\section*{Effective field in a CO$_2$ drift cell when $\mathbf E$ is partly along $\mathbf B$}

\subsection*{Question}

My low-pressure drift cell is filled with CO$_2$ and sits in a magnetic field of 1~T. It was laid out for crossed fields, but the electric field now has two parts: 40~V/cm across $\mathbf B$ and 30~V/cm along it. I want the effective field that sets the electron energy distribution. Does $\mathbf B$ reduce both parts of $\mathbf E$ by the same factor? I would also like the conductivity tensor, and the effective field if the transverse part becomes a linearly polarised RF field.

\subsection*{Answer}

No: the part along $\mathbf B$ is not reduced. Below, a wrong attempt that reduces both parts is followed by its repair.

\paragraph{Starting point.} Use SI units, electron charge $-e$ with $e>0$, $\mathbf b=\mathbf B/B$ and $\omega_c=eB/m$. The electrons are spatially uniform, collisions conserve their number, and electron--electron collisions are left out. Take the two-term form
\begin{equation}
f(\mathbf v)=f_0(v)+\mathbf f_1(v)\cdot\frac{\mathbf v}{v},\qquad 4\pi\int_0^\infty v^2f_0\,dv=n .
\end{equation}
Collisions damp $\mathbf f_1$ at the momentum-transfer frequency $\nu(v)$ and act on $f_0$ through an operator $C_0$ that does not contain $\mathbf B$; inelastic collisions may be part of $C_0$. Since $(\mathbf v\times\mathbf B)\cdot\mathbf v=0$, the magnetic force has no direct action on $f_0$. In steady state the Boltzmann equation gives
\begin{equation}
\nu\,\mathbf f_1-\omega_c\,\mathbf b\times\mathbf f_1=\mathbf g,\qquad \mathbf g=\frac{e}{m}\frac{df_0}{dv}\,\mathbf E ,
\label{eq:f1}
\end{equation}
\begin{equation}
\frac{e}{3mv^2}\frac{d}{dv}\left(v^2\,\mathbf E\cdot\mathbf f_1\right)+C_0[f_0]=0 .
\label{eq:f0}
\end{equation}
Without a magnetic field, $\mathbf E\cdot\mathbf f_1=(e/m\nu)E^2\,df_0/dv$. The effective field is therefore defined by
\begin{equation}
\mathbf E\cdot\mathbf f_1=\frac{e}{m\nu}\,E_{\rm eff}^2\,\frac{df_0}{dv} .
\label{eq:def}
\end{equation}

For the numbers, I use a model gas with an assumed, speed-independent $\nu$ of 120~ns$^{-1}$. The cyclotron angular frequency is 176~ns$^{-1}$.

\paragraph{Wrong attempt: this solution is false.} Apply $\mathbf b\times$ to Eq.~\eqref{eq:f1}, use $\mathbf b\times(\mathbf b\times\mathbf f_1)=-\mathbf f_1$, and eliminate $\mathbf b\times\mathbf f_1$:
\begin{equation}
\mathbf f_1=\frac{\nu\,\mathbf g+\omega_c\,\mathbf b\times\mathbf g}{\nu^2+\omega_c^2}
\qquad\text{(wrong)} .
\label{eq:wrong}
\end{equation}
The second term is perpendicular to $\mathbf E$, so Eq.~\eqref{eq:def} yields
\begin{equation}
E_{\rm eff}^2=\left(E_\parallel^2+E_\perp^2\right)\frac{\nu^2}{\nu^2+\omega_c^2}
\qquad\text{(wrong)} .
\end{equation}
The wrong answer for the cell is 28.2~V/cm. It also says that $\mathbf B$ changes $f_0$ when $\mathbf E$ is parallel to $\mathbf B$.

\paragraph{The symptom.} This result is smaller than the parallel component of 30~V/cm alone. An energy balance forbids that.

Multiply the field term of Eq.~\eqref{eq:f0} by $\tfrac12mv^2$ and integrate over velocity. For constant $\nu$, the heating power per electron is
\begin{equation}
P=\frac{e^2E_{\rm eff}^2}{m\nu} .
\end{equation}
The magnetic force has no component along $\mathbf b$. The mean velocity $\mathbf u$ thus obeys $m\nu u_\parallel=-eE_\parallel$, and the parallel field supplies the power $e^2E_\parallel^2/(m\nu)$. Across $\mathbf B$, the scalar product of the momentum balance with $\mathbf u_\perp$ gives $-e\mathbf E_\perp\cdot\mathbf u_\perp=m\nu u_\perp^2\ge0$. Adding the two powers requires $E_{\rm eff}\ge |E_\parallel|$, which the attempt violates.

\paragraph{The faulty line.} It is $\mathbf b\times(\mathbf b\times\mathbf f_1)=-\mathbf f_1$. The identity is
\begin{equation}
\mathbf b\times(\mathbf b\times\mathbf f_1)=-\mathbf f_{1\perp} .
\end{equation}
Putting Eq.~\eqref{eq:wrong} back into the left side of Eq.~\eqref{eq:f1} returns
\begin{equation}
\mathbf g_\perp+\frac{\nu^2}{\nu^2+\omega_c^2}\,\mathbf g_\parallel
\end{equation}
instead of $\mathbf g$. The transverse part passes this check; the parallel part fails whenever $\omega_c\ne0$ and $\mathbf g_\parallel\ne0$.

\paragraph{The mended derivation.} Along $\mathbf b$ the cross product in Eq.~\eqref{eq:f1} vanishes. Solving the two parts separately gives
\begin{equation}
\mathbf f_1=\frac{\mathbf g_\parallel}{\nu}+\frac{\nu\,\mathbf g_\perp+\omega_c\,\mathbf b\times\mathbf g_\perp}{\nu^2+\omega_c^2} .
\label{eq:right}
\end{equation}
Taking the scalar product with $\mathbf E$ and comparing with Eq.~\eqref{eq:def},
\begin{equation}
E_{\rm eff}^2=E_\parallel^2+E_\perp^2\,\frac{\nu^2}{\nu^2+\omega_c^2} .
\label{eq:eff}
\end{equation}
If $\nu$ depends on speed, so does $E_{\rm eff}$ when $\mathbf B$ and $E_\perp$ are nonzero, and it stays inside the derivative in Eq.~\eqref{eq:f0}. For $\mathbf E\parallel\mathbf B$, the equation for $f_0$ contains no $\mathbf B$ at all: it is the equation of the unmagnetised gas.

The current density is $\mathbf J=-e\int\mathbf v f\,d^3v=-(4\pi e/3)\int_0^\infty v^3\mathbf f_1\,dv$. With Eq.~\eqref{eq:right} this becomes
\begin{equation}
\mathbf J=\sigma_\parallel\mathbf E_\parallel+\sigma_P\mathbf E_\perp+\sigma_H\,\mathbf b\times\mathbf E ,
\end{equation}
\begin{equation}
\begin{pmatrix}\sigma_\parallel\\ \sigma_P\\ \sigma_H\end{pmatrix}
=-\frac{4\pi e^2}{3m}\int_0^\infty v^3\,\frac{df_0}{dv}
\begin{pmatrix}1/\nu\\ \nu/(\nu^2+\omega_c^2)\\ \omega_c/(\nu^2+\omega_c^2)\end{pmatrix}dv .
\end{equation}
Here $\sigma_P$ is the Pedersen and $\sigma_H$ the Hall conductivity. For $\mathbf b=\hat{\mathbf z}$ the tensor is
\begin{equation}
\boldsymbol\sigma=\begin{pmatrix}\sigma_P&-\sigma_H&0\\ \sigma_H&\sigma_P&0\\ 0&0&\sigma_\parallel\end{pmatrix} .
\end{equation}

\paragraph{The RF case.} Let the transverse field be $E_0\cos\omega t$ along a fixed direction across $\mathbf B$, keep the constant field $E_\parallel$ along $\mathbf B$, and let $f_0$ be constant over a cycle. The parallel part of $\mathbf f_1$ is then the constant $\mathbf g_\parallel/\nu$ of Eq.~\eqref{eq:right}. With the time factor $e^{i\omega t}$, the time derivative of $\mathbf f_1$ replaces $\nu$ by $\nu+i\omega$ in the transverse part of Eq.~\eqref{eq:right}. The cycle average is then
\begin{equation}
\left\langle\mathbf E\cdot\mathbf f_1\right\rangle
=\frac{e}{m}\frac{df_0}{dv}\left[\frac{E_\parallel^2}{\nu}+\frac{E_0^2}{2}\,
\mathrm{Re}\,\frac{\nu+i\omega}{(\nu+i\omega)^2+\omega_c^2}\right] .
\end{equation}
Splitting the last fraction into its two resonant terms and using Eq.~\eqref{eq:def} for the average,
\begin{equation}
E_{\rm eff}^2=E_\parallel^2+\frac{E_0^2\nu^2}{4}\left[\frac{1}{\nu^2+(\omega-\omega_c)^2}+\frac{1}{\nu^2+(\omega+\omega_c)^2}\right] .
\end{equation}
Here $E_0$ is the peak amplitude, so in the limit $\omega\to0$ the transverse term is half the one in Eq.~\eqref{eq:eff} for $E_\perp=E_0$: it retains the average of $\cos^2\omega t$.

\paragraph{Size of the error in your cell.} For the DC field and the assumed $\nu$:

\begin{center}
\begin{tabular}{lcc}
 & wrong & mended\\ \hline
$E_{\rm eff}$ (V/cm) & 28.2 & 37.5\\
drift speed along $\mathbf B$ (km/s) & 1.40 & 4.40
\end{tabular}
\end{center}

The attempt underestimates the effective field by 24.9\% and the heating power by 43.6\%. These are results of the model gas.

The mended and the wrong $E_{\rm eff}$ are compared as functions of $B$, with $E_\perp$ fixed at 40~V/cm, $E_\parallel$ at 30~V/cm and $\nu$ at 120~ns$^{-1}$. They agree at $B=0$. As $B$ grows, the mended field levels off towards $E_\parallel$ from above, while the wrong one drops below $E_\parallel$ and keeps falling.

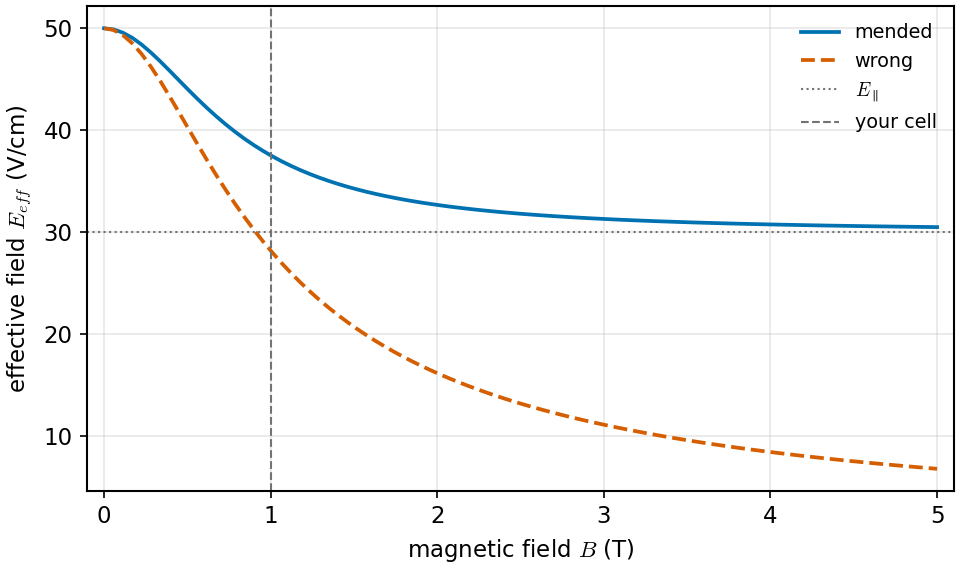

If the gas is 20 times denser, with $\nu$ assumed proportional to density and the same fields, the error in $E_{\rm eff}$ falls to 0.097\%. In purely crossed fields, $E_\parallel=0$ and the two formulas coincide. A check of the slip therefore needs a field component along $\mathbf B$.